In a reverse-biased p–n junction, electrons can tunnel from the valence band of the p side to the conduction band of the n side at any energy $E$ where the two bands overlap. A uniform field would make all these energies equivalent. In an abrupt junction, one energy inside the overlap transmits best. The example is a two-band WKB calculation in the depletion approximation, with band parameters close to those of In$_{0.53}$Ga$_{0.47}$As, a reverse bias of 1.6 V and no transverse momentum.

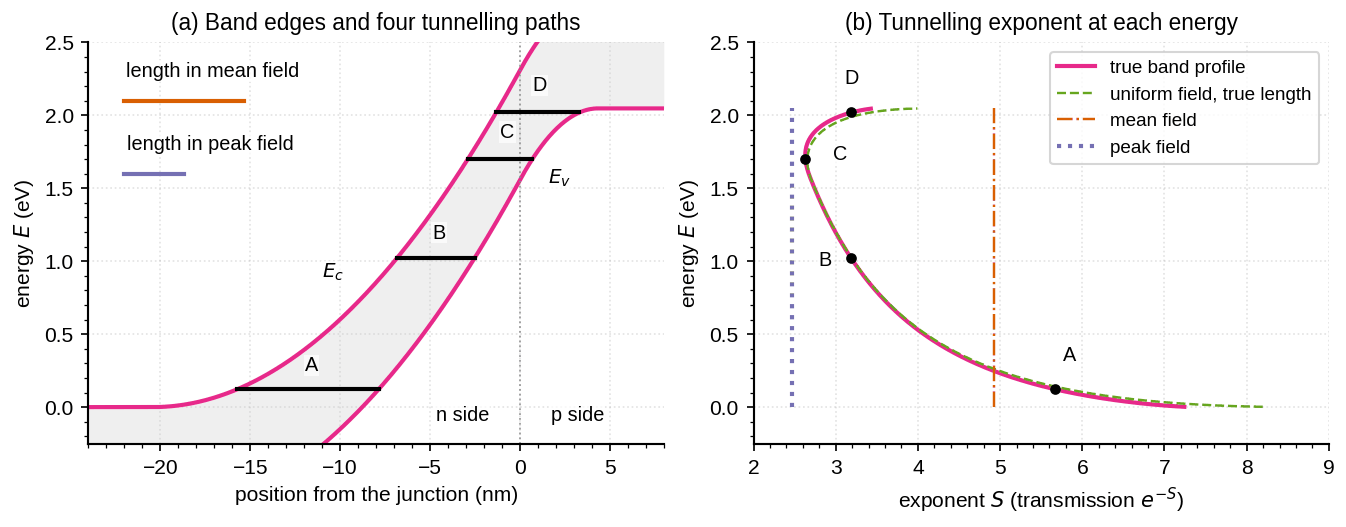

The optimum exists because the field vanishes at both edges of the depletion region and peaks between them. A tunnelling path of length $L$ starts on the valence edge $E_v$ and ends on the conduction edge $E_c$. If the path is raised in energy, each end moves along its own edge, at a rate set by the local slope:

$$\frac{dL}{dE}=\frac{1}{F_v}-\frac{1}{F_c},$$

where $F_v$ and $F_c$ are the slopes of the band edges, in eV per unit length, at the two ends. At the bottom of the overlap $F_c\to0$, so $L$ falls with energy; at the top $F_v\to0$, so it rises. A shortest path must therefore lie between, where the slopes are equal. In panel (a), the valence edge is the steeper one at the ends of B, whereas at D it has almost levelled off. At C the two edges run nearly parallel.

For uniform doping on each side, equal slopes require

$$E=E_m\,\frac{N_a}{N_a+N_d},$$

with $E_m$ the height of the overlap and $N_a$, $N_d$ the acceptor and donor densities. Here $N_a=4\times10^{19}$ and $N_d=8.5\times10^{18}$ cm$^{-3}$, so the fraction is 0.825. With $E_m$ read from the plateau of $E_v$ as 2.05 eV, the shortest path lies at 1.69 eV, close to the turning point of the solid curve in panel (b). Heavier acceptor doping would push it further towards the top of the overlap.

Length alone does not fix the exponent $S$. Points B and D lie almost on one vertical line in panel (b), although D is about 0.3 nm longer in panel (a). The decay constant is largest at midgap and vanishes at the band edges. Path D crosses midgap near the junction, where the field is strong, and spends its extra length near the valence edge, where decay is weak. The dashed curve, which keeps the true length but assumes a uniform field, misses this compensation and passes to the right of D.

The minimum stays above the peak-field exponent because a path must span the whole gap, while the field reaches its peak only at the junction plane. It nevertheless lies about 2.3 below the mean-field line, a factor $e^{2.3}\approx10$ in transmission. At such small exponents, the unit prefactor in $e^{-S}$ is itself only a rough guess.

Run time: the run behind this took 0.03 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
